\section*{Statement and conventions}

I count killer defects: a die is good when it holds none of them and bad otherwise. The critical area of one die is $A$. The areal defect density $D\ge 0$ varies over the population of dies with probability density $g(D)$ and finite mean $D_0>0$, and I write $m=AD_0$ for the mean count per die. By ``compound Poisson'' I mean a Poisson law whose mean is itself random. The claims are
\begin{equation}
Y=\int_0^\infty e^{-AD}g(D)\,dD ,\qquad Y\ge e^{-m},
\label{eq:claim}
\end{equation}
with the closed forms
\begin{equation}
Y_{\rm Poisson}=e^{-m},\quad
Y_{\rm Seeds}=\frac{1}{1+m},\quad
Y_{\rm Murphy}=\left(\frac{1-e^{-m}}{m}\right)^2,
\label{eq:forms}
\end{equation}
and, for a gamma density with shape $\alpha>0$,
\begin{equation}
Y=\left(1+\frac{m}{\alpha}\right)^{-\alpha},\qquad
\mathrm{Var}\,N=m\left(1+\frac{m}{\alpha}\right),
\label{eq:nb}
\end{equation}
where $N$ is the number of defects on a die. I derive the negative binomial law (\ref{eq:nb}) first by averaging over $D$, then by a growth equation in which no random density appears. Murphy's form lies outside the gamma family, so I give it a separate second proof by ranking.

\section*{Route one: averaging over the density}

At fixed $D$ the defects fall independently, so the count is Poisson with mean $AD$:
\begin{equation}
P(n\,|\,D)=\frac{(AD)^n}{n!}e^{-AD}.
\label{eq:cond}
\end{equation}
Setting $n=0$ and averaging over $g$ gives the integral in (\ref{eq:claim}). From here I use the scaled density $t=D/D_0$, whose mean is 1, so that $AD=mt$.

\paragraph{Three densities.} If every die has $D=D_0$, the average is $e^{-m}$. If $t$ has the exponential density $e^{-t}$, then
\begin{equation}
Y=\int_0^\infty e^{-(1+m)t}\,dt=\frac{1}{1+m}.
\end{equation}
For Murphy's form I take the triangular density, equal to $t$ on $0\le t\le1$ and to $2-t$ on $1\le t\le2$. The rising side gives
\begin{equation}
\int_0^1 t\,e^{-mt}dt=\frac{1-(1+m)e^{-m}}{m^2}.
\end{equation}
On the falling side I substitute $s=2-t$:
\begin{equation}
e^{-2m}\int_0^1 s\,e^{ms}ds=\frac{e^{-2m}+(m-1)e^{-m}}{m^2}.
\end{equation}
In the sum the terms in $me^{-m}$ cancel, and
\begin{equation}
Y=\frac{1-2e^{-m}+e^{-2m}}{m^2}=\left(\frac{1-e^{-m}}{m}\right)^2 .
\end{equation}

\paragraph{Gamma density.} With shape $\alpha$ and mean 1 the scaled density is
\begin{equation}
f(t)=\frac{\alpha^\alpha}{\Gamma(\alpha)}\,t^{\alpha-1}e^{-\alpha t},
\label{eq:gamma}
\end{equation}
and its variance is $1/\alpha$. I average the whole count distribution, since the yield is then its first term:
\begin{equation}
P_n=\frac{\alpha^\alpha m^n}{n!\,\Gamma(\alpha)}\int_0^\infty t^{\,n+\alpha-1}e^{-(\alpha+m)t}\,dt .
\end{equation}
The integral equals $\Gamma(n+\alpha)/(\alpha+m)^{n+\alpha}$. Sorting the powers, I get the negative binomial law
\begin{equation}
P_n=\frac{\Gamma(n+\alpha)}{n!\,\Gamma(\alpha)}
\left(\frac{m}{\alpha+m}\right)^n\left(\frac{\alpha}{\alpha+m}\right)^\alpha .
\label{eq:pn}
\end{equation}
At $n=0$ this is the yield in (\ref{eq:nb}). Setting $\alpha=1$ returns Seeds' form, and letting $\alpha\to\infty$ at fixed $m$ returns $e^{-m}$.

\paragraph{Variance.} The law of total variance splits the spread into the Poisson part at fixed density and the spread of the conditional mean:
\begin{equation}
\mathrm{Var}\,N=E[mt]+\mathrm{Var}(mt)=m+\frac{m^2}{\alpha}.
\end{equation}
This is the variance in (\ref{eq:nb}).

\paragraph{Lower bound.} The function $e^{-AD}$ is convex in $D$, so it lies on or above its tangent at $D_0$:
\begin{equation}
e^{-AD}\ge e^{-AD_0}\left[1-A(D-D_0)\right].
\end{equation}
I multiply by $g(D)$ and integrate. The linear term vanishes because $D_0$ is the mean of $g$, and $Y\ge e^{-m}$ remains. This is Jensen's inequality for the case at hand. It holds for every $g$ with mean $D_0$, and equality requires $D=D_0$ with probability one, because the convexity is strict.

\section*{Route two: sweeping the area}

Now I drop the random density. I sweep a die from one edge and let $N(a)$ be the number of defects found when the swept area is $a$, with $N(0)=0$. Defects appear one at a time. With $n$ defects found in area $a$, the probability of another in the next strip $da$ is $r_n(a)\,da$. I make two demands on this rate.

First, each defect already found raises the rate by the same fraction $1/\alpha$ of its defect-free value:
\begin{equation}
r_n(a)=h(a)\left(1+\frac{n}{\alpha}\right).
\label{eq:rate}
\end{equation}
Second, the mean density is uniform, $E[N(a)]=D_0a$, so no part of the die is favoured on average. The function $h(a)$ is not free after that. The mean grows at the mean rate, hence
\begin{equation}
D_0=\frac{d}{da}E[N]=h(a)\left(1+\frac{D_0a}{\alpha}\right),
\end{equation}
and therefore
\begin{equation}
h(a)=\frac{D_0}{1+D_0a/\alpha}.
\label{eq:h}
\end{equation}
The longer a sweep stays clean, the smaller the rate for its first defect.

\paragraph{Yield.} The probability $P_0(a)$ of a clean swept area obeys $dP_0/da=-h(a)P_0$ with $P_0(0)=1$. Integrating up to the full die,
\begin{equation}
Y=\exp\left[-\int_0^A\frac{D_0\,da}{1+D_0a/\alpha}\right]
=\exp\left[-\alpha\ln\left(1+\frac{m}{\alpha}\right)\right]
=\left(1+\frac{m}{\alpha}\right)^{-\alpha}.
\end{equation}
This is the yield of route one, obtained from a first-order equation.

\paragraph{All counts.} For $n\ge1$ the balance between arrivals from $n-1$ and departures to $n+1$ reads
\begin{equation}
\frac{dP_n}{da}=r_{n-1}P_{n-1}-r_nP_n .
\label{eq:master}
\end{equation}
I change variable to $w=1+D_0a/\alpha$. Then $d/da=(D_0/\alpha)\,d/dw$ and $r_n=(D_0/\alpha)(\alpha+n)/w$, so that
\begin{equation}
w\frac{dP_n}{dw}=(\alpha+n-1)P_{n-1}-(\alpha+n)P_n .
\end{equation}
Setting $Q_n=w^{\alpha+n}P_n$ removes the loss term:
\begin{equation}
\frac{dQ_n}{dw}=(\alpha+n-1)\,Q_{n-1},\qquad Q_0=1,\qquad Q_n(1)=0\ \ (n\ge1).
\end{equation}
One integration after another gives
\begin{equation}
Q_n=\frac{\alpha(\alpha+1)\cdots(\alpha+n-1)}{n!}\,(w-1)^n
=\frac{\Gamma(n+\alpha)}{n!\,\Gamma(\alpha)}(w-1)^n .
\end{equation}
At $a=A$ I have $w-1=m/\alpha$, and $P_n=w^{-\alpha-n}Q_n$ is (\ref{eq:pn}) term by term. The binomial series shows that these $P_n$ sum to 1, so no probability is lost to infinite counts. Their ratio $P_{n+1}/P_n$ tends to $(w-1)/w<1$, so the sums for the mean and the variance converge.

\paragraph{Variance.} Let $V(a)$ be the variance of $N(a)$. A jump changes $N^2$ by $2N+1$, so
\begin{equation}
\frac{dV}{da}=E[r_N(2N+1)]-2E[N]E[r_N]=E[r_N]+2\,\mathrm{Cov}(r_N,N).
\end{equation}
Here $E[r_N]=D_0$, and by (\ref{eq:rate}) the covariance is $hV/\alpha$. In the variable $w$ this becomes
\begin{equation}
\frac{dV}{dw}=\alpha+\frac{2V}{w},\qquad\text{or}\qquad
\frac{d}{dw}\left(\frac{V}{w^2}\right)=\frac{\alpha}{w^2}.
\end{equation}
With $V=0$ at $w=1$ the solution is $V=\alpha w(w-1)$, which at $a=A$ equals $m(1+m/\alpha)$.

\paragraph{Bound and limits.} Equation (\ref{eq:h}) gives $h(a)\le D_0$, so the exponent of the yield is at least $-m$ and $Y\ge e^{-m}$ follows without Jensen's inequality. For $\alpha\to\infty$ the rate is $D_0$ whatever has been found, which is the Poisson case. For $\alpha=1$ the yield is Seeds' form.

\paragraph{Murphy's form by ranking.} I let two independent process layers each supply $M$ potential defects, with $M$ Poisson of mean $m$. Every potential defect carries a threshold, and each layer of the die has a level. Thresholds and level are independent and uniform between 0 and 1. A potential defect becomes a killer when its threshold lies below the level. The layer is clean when the level is the lowest of these $M+1$ numbers. By symmetry that has probability $1/(M+1)$, so
\begin{equation}
Y_{\rm layer}=\sum_{M=0}^\infty\frac{e^{-m}m^M}{M!\,(M+1)}
=\frac{e^{-m}}{m}\sum_{M=0}^\infty\frac{m^{M+1}}{(M+1)!}
=\frac{1-e^{-m}}{m}.
\label{eq:layer}
\end{equation}
Half the potential defects become killers on average, so two layers give mean count $m$, and their joint yield is the square of (\ref{eq:layer}). That is Murphy's form. The bound is visible here too, since
\begin{equation}
\frac{1-e^{-m}}{m}=e^{-m/2}\,\frac{\sinh(m/2)}{m/2}\ge e^{-m/2}.
\end{equation}
To see that the model matches route one, I fix the two levels $u_1$ and $u_2$. The killers are then Poisson with mean $m(u_1+u_2)$, and the sum of two independent uniform variables has the triangular density used there.

\section*{What each route assumes}

Route one assumes that

\begin{itemize}
\item defects fall independently once $D$ is given;
\item $D$ is constant over the area whose yield is asked for;
\item $g$ has the finite mean $D_0$;
\item $g$ is a gamma density, for (\ref{eq:nb}) alone.
\end{itemize}

The integral and its lower bound need the first three items and no particular shape of $g$.

Route two assumes that

\begin{itemize}
\item defects appear singly along the sweep;
\item the rate depends on the past through the number found, and linearly, as in (\ref{eq:rate});
\item the mean density is uniform.
\end{itemize}

It gives the negative binomial law without a prior density, but it does not give the integral for general $g$. The ranking proof adds its own premises: two independent layers, Poisson numbers of potential defects, and uniform thresholds and levels.

The premises differ, yet I can check where they meet. In route one, suppose $n$ defects have been found in area $a$. By Bayes' theorem the density of $D$ is then proportional to $D^{\,n+\alpha-1}e^{-(a+\alpha/D_0)D}$, and its mean is
\begin{equation}
E[D\,|\,n,a]=\frac{n+\alpha}{a+\alpha/D_0}=\frac{D_0(1+n/\alpha)}{1+D_0a/\alpha}.
\label{eq:post}
\end{equation}
This is $r_n(a)$ of route two. A defect found raises the expected density in one reading and the rate itself in the other. The count distributions agree at every area, so window yields cannot tell a density that varies between windows from defects that attract further defects.

\section*{Windows of 1, 2 and 4 dies}

I apply the law to a model CMOS image sensor with made-up readings. The map has 1200 dies, which I group into 600 disjoint pairs and 300 disjoint blocks of four. I count a window as good when all its dies are good, and find 888 good dies, 342 good pairs and 110 good blocks. The observed yields are $y_1=0.740$, $y_2=0.570$ and $y_4=0.367$.

In route one I let all dies of a window share one $D$. In route two I let the sweep run on through the whole window and start afresh in the next. Either way the area becomes $kA$ while $D_0$ and $\alpha$ stay, and
\begin{equation}
Y_k=\left(1+\frac{km}{\alpha}\right)^{-\alpha}.
\label{eq:window}
\end{equation}
Had each die drawn its own independent density, $Y_k$ would be $Y_1^k$. The readings exceed that: the fraction $y_2/y_1=0.770$ is larger than $y_1$.

Two readings fix the two parameters. With $u=1/\alpha$, equation (\ref{eq:window}) gives $y_1^{-u}=1+mu$ and $y_2^{-u}=1+2mu$. Eliminating $m$,
\begin{equation}
F(u)=y_2^{-u}-2y_1^{-u}+1=0 .
\label{eq:fit}
\end{equation}
The root $u=0$ is left over from the elimination. For $y_1^2<y_2<y_1$, which these readings satisfy, $F$ starts downward from zero, its slope changes sign once, and it then grows without limit. So there is one positive root. It gives
\begin{equation}
\alpha=1.96,\qquad m=\alpha\left(y_1^{-1/\alpha}-1\right)=0.325.
\end{equation}
For an assumed critical area of 0.5 cm$^2$ per die this means $D_0=0.651$ cm$^{-2}$.

The blocks of four were not used in the fit, so they test it. Equation (\ref{eq:window}) predicts 110.5 good blocks against the 110 counted, a difference of less than one block. Independent dies with the same $y_1$ would give $N_4y_1^4=90.0$, where $N_4$ is the number of blocks.

For comparison I evaluate all four forms at mean count $km$, with the fitted $m$:

\begin{center}
\begin{tabular}{lccc}
 & $k=1$ & $k=2$ & $k=4$\\ \hline
Reading & 0.740 & 0.570 & 0.367\\
Negative binomial & 0.740 & 0.570 & 0.368\\
Poisson & 0.722 & 0.522 & 0.272\\
Murphy & 0.729 & 0.540 & 0.313\\
Seeds & 0.754 & 0.606 & 0.434
\end{tabular}
\end{center}

At $k=4$ the Poisson value is the lowest, followed by Murphy, the fitted negative binomial and Seeds. The ratio of count variance to mean in a window is $1+km/\alpha$, which rises from 1.17 for single dies to 1.66 for blocks of four. The clustering parameter $\alpha$ is the same in both; the larger window collects more of the shared variation.

The comparison of the four forms at mean count $km$ is plotted against the window size $k$, with $m=0.325$ held fixed throughout and $\alpha=1.96$ in the negative binomial. The curves lie close together for single dies and spread apart as the window grows. The readings at $k=1$ and $k=2$ fix the negative binomial curve, and the one at $k=4$, which was not fitted, falls on it as well, clear of the other three.

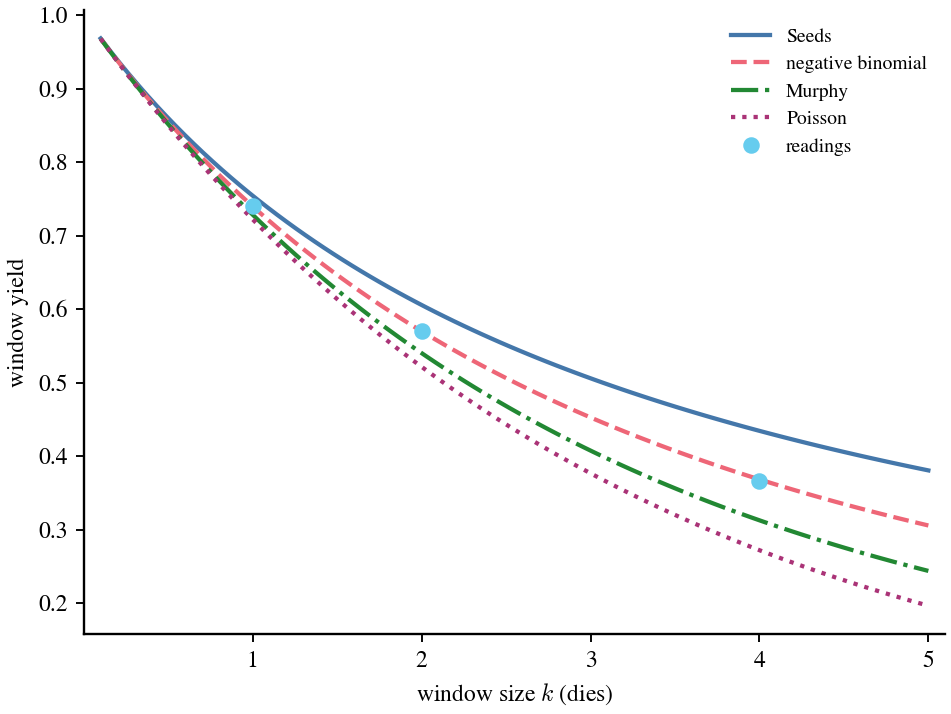

